Dear colleague,

How does the terminal transconductance of a bulk silicon n-channel transistor, with a gate length of 65 nm and silicided source and drain, respond when one thing is changed? I take in turn the series resistances, the silicide contact, the channel, the width and the bias condition. For each I argue the sign first and then calculate the size.

**The relation**

Let the intrinsic transistor carry a drain current $I(V_{gs},V_{ds})$, where lower-case subscripts mark internal voltages measured from the internal source node. Its derivatives $g_m=\partial I/\partial V_{gs}$ and $g_{ds}=\partial I/\partial V_{ds}$ are taken to be positive. I assume ohmic series resistances $R_s$ and $R_d$, constant temperature, no gate or body current, and no body effect, meaning that $I$ does not depend on the body potential. Capacitive currents are left out, so the transconductance below is the zero-frequency limit of the forward admittance $Y_{21}$.

With the source terminal grounded and terminal voltages $V_G$ and $V_D$,

$$V_{gs}=V_G-IR_s,\qquad V_{ds}=V_D-I(R_s+R_d). \tag{1}$$

Small voltage steps therefore give

$$dI=g_m\,(dV_G-R_s\,dI)+g_{ds}\,[dV_D-(R_s+R_d)\,dI].$$

Collecting the terms in $dI$ and setting $dV_D=0$ yields the terminal transconductance $G_m=\partial I/\partial V_G$:

$$G_m=\frac{g_m}{D},\qquad D=1+g_mR_s+g_{ds}(R_s+R_d). \tag{2}$$

Here $g_m$ and $g_{ds}$ belong to the internal bias (1). Setting $dV_G=0$ instead gives the terminal output conductance $G_{ds}=g_{ds}/D$, so the open-circuit voltage gain has the magnitude $G_m/G_{ds}=g_m/g_{ds}$ whatever the resistances are at that internal bias.

The logarithmic differential of (2) supplies the first-order estimates:

$$\frac{\delta G_m}{G_m}=\frac{1}{D}\Big\{[1+g_{ds}(R_s+R_d)]\frac{\delta g_m}{g_m}-(R_s+R_d)\,\delta g_{ds}-(g_m+g_{ds})\,\delta R_s-g_{ds}\,\delta R_d\Big\}. \tag{3}$$

In the first four changes the internal bias is held, which means that you retune the terminal voltages according to (1).

**A reference device**

All parameters of this device are assumed, and the numbers that follow are the model's. For the current in saturation I assume

$$I=f(u)=\frac{Ku^2}{u+V_0},\qquad u=V_{gs}-V_T+\sigma V_{ds}>0,$$

so that

$$g_m=f'(u)=\frac{Ku(u+2V_0)}{(u+V_0)^2},\qquad g_{ds}=\sigma g_m.$$

Take a width $W$ = 10 μm, $K/W$ = 1.5 mS/μm, $V_0$ = 0.2 V, $V_T$ = 0.4 V and a drain coupling $\sigma$ = 0.1. At $V_{gs}$ = 0.6 V and $V_{ds}$ = 1.0 V this gives $I$ = 2.70 mA, $g_m$ = 12.6 mS and $g_{ds}$ = 1.26 mS.

Each series resistance is an extension resistance $r_e/W$ plus a contact resistance $R_c$. I model the contact as an equipotential silicide of length $L_c$, joined through a contact resistivity $\rho_c$ to a thin doped layer of sheet resistance $R_{sh}$. Measure $x$ from the end remote from the channel. The layer's potential $v$ relative to the silicide and its current per width $j$, counted toward $x=0$, obey $dv/dx=R_{sh}j$ and $dj/dx=v/\rho_c$, with $j(0)=0$. Hence $v\propto\cosh(x/\lambda)$ with $\lambda=\sqrt{\rho_c/R_{sh}}$, and

$$R_c=\frac{v(L_c)}{Wj(L_c)}=\frac{R_{sh}\lambda}{W}\coth z,\qquad z=\frac{L_c}{\lambda}. \tag{4}$$

The assumed values are $r_e$ = 50 Ω μm, $\rho_c$ = 5 Ω μm², $R_{sh}$ = 200 Ω per square and $L_c$ = 100 nm. They give $R_c$ = 5.65 Ω and $R_s=R_d$ = 10.6 Ω. Then $D$ = 1.161 and $G_m$ = 10.85 mS.

**1. Add resistance to the source or to the drain**

When a gate step raises the current, a source resistor takes back part of both internal voltages, whereas a drain resistor takes back part of $V_{ds}$ and leaves $V_{gs}$ alone. Both should lower $G_m$, the source resistor more strongly. Inverting (2) gives the size:

$$\frac{1}{G_m}=\frac{1}{g_m}+R_s+\frac{g_{ds}}{g_m}(R_s+R_d). \tag{5}$$

An added $\Delta R$ raises $1/G_m$ by $(1+g_{ds}/g_m)\Delta R$ in the source and by $(g_{ds}/g_m)\Delta R$ in the drain. The ratio of these increments is $1+g_m/g_{ds}$, here 11. For $\Delta R$ = 5 Ω, $G_m$ falls by 5.63% in the first case and by 0.540% in the second.

**2. Halve the contact resistivity**

Both resistances fall, so $G_m$ must rise. The contact resistance should fall by less than half, because $\lambda$ shrinks and the current crowds toward the channel end of the contact. Differentiating (4) confirms this:

$$\eta=\frac{\partial\ln R_c}{\partial\ln\rho_c}=\frac12\left(1+\frac{2z}{\sinh 2z}\right).$$

Since $0<2z/\sinh 2z<1$, $\eta$ lies between $1/2$ and 1, and halving $\rho_c$ multiplies $R_c$ by a factor between $1/2$ and $1/\sqrt2$. The reference device has $\eta$ = 0.888, and the first-order estimate uses $\delta R_s=\delta R_d=-\eta R_c/2$ in (3).

Equation (4) itself gives the factor 0.555, and $G_m$ rises by 3.39%. Even $\rho_c\to0$ leaves the extensions in place, which caps the gain from a better contact at 7.94%.

**3. Change one intrinsic conductance**

Raise $g_m$ by one fifth with $g_{ds}$ held. The current step grows, but so does the voltage it drops across $R_s$, so $G_m$ should rise by less than one fifth. In (3) the coefficient of $\delta g_m/g_m$ equals $1-g_mR_s/D$, which lies between 0 and 1 and is here 0.884. The calculated rise is 17.3%.

Now double $g_{ds}$ with $g_m$ held. Although $V_D$ is fixed, a current step lowers the internal drain voltage by $(R_s+R_d)\,dI$, and a larger $g_{ds}$ turns that drop into a larger loss of current. So $G_m$ should fall, and (2) gives a fall of 2.26%.

**4. Double the width**

Both conductances double and both resistances halve. Each product in $D$ is unchanged, so $G_m$ doubles, to 21.7 mS. Widening the model device thus leaves the ratio $G_m/g_m$ at 0.861.

**5. Add the source resistance without retuning**

Now keep the terminals at their reference values, $V_G$ = 0.629 V and $V_D$ = 1.06 V. The added voltage drop lowers $u$. Because $f''=2KV_0^2/(u+V_0)^3$ is positive, $g_m$ falls as well, and the loss should exceed that of the first change.

Define $R_*=R_s+\sigma(R_s+R_d)$ and $U=V_G-V_T+\sigma V_D$. Equations (1) and (2) become

$$u+R_*f(u)=U,\qquad G_m=\frac{f'}{1+R_*f'}.$$

At fixed $U$ the first of these gives $du/dR_*=-I/D$. Since $\partial G_m/\partial u=f''/D^2$ at fixed $R_*$,

$$\frac{dG_m}{dR_*}=-G_m^2-\frac{If''}{D^3}=-G_m^2\left(1+\frac{If''}{Dg_m^2}\right). \tag{6}$$

The term $-G_m^2$ is the response at held internal bias. The bracket, here 1.14, is the factor by which the bias shift enlarges it.

For the finite step, $R_*$ grows by $(1+\sigma)\Delta R$. The equation for $u$ is a quadratic with the positive root

$$u=\frac{U-V_0+\sqrt{(U-V_0)^2+4(1+KR_*)UV_0}}{2(1+KR_*)}.$$

The added 5 Ω lowers $u$ from 0.300 V to 0.288 V and $g_m$ to 12.5 mS, and $G_m$ falls by 6.37%.

**The predictions side by side**

The first-order column comes from (3), or from (6) in the last row. The other two columns come from (2) evaluated after the change.

| Change | First order (%) | Finite change (%) | New $G_m$ (mS) |
|---|---|---|---|
| $\Delta R$ in the source | −5.97 | −5.63 | 10.2 |
| $\Delta R$ in the drain | −0.543 | −0.540 | 10.8 |
| $\rho_c$ halved | 3.27 | 3.39 | 11.2 |
| $g_m$ raised by one fifth | 17.7 | 17.3 | 12.7 |
| $g_{ds}$ doubled | −2.31 | −2.26 | 10.6 |
| $\Delta R$ in the source, terminal voltages fixed | −6.81 | −6.37 | 10.2 |

The first and last rows describe the same resistor under two bias conditions. If you read the rise of $1/G_m$ at fixed terminal voltages through (5) as though $g_m$ had stayed constant, you would infer an added source resistance of 5.70 Ω instead of 5 Ω. The excess is the rise of $1/g_m$ divided by $1+\sigma$. To remove it, raise both $V_G$ and $V_D$ by $I\Delta R$ = 13.5 mV, with $I$ the reference current, which by (1) restores the internal bias.

The plot below shows the finite change of $G_m$ from its reference value of 10.85 mS as $\Delta R$ grows, with all other device parameters unchanged and the table's 5 Ω marked. At held internal bias, a resistor in the drain costs far less than the same resistor in the source. With the terminal voltages fixed the source curve lies lower still, and the gap between the two source curves is the loss that retuning removes.

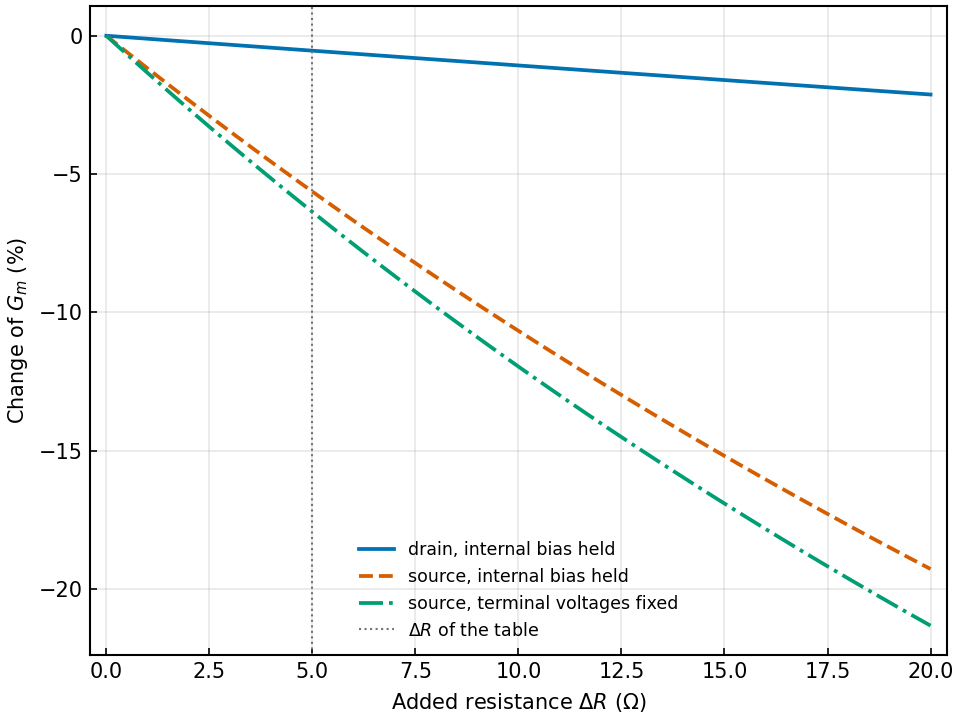

With best regards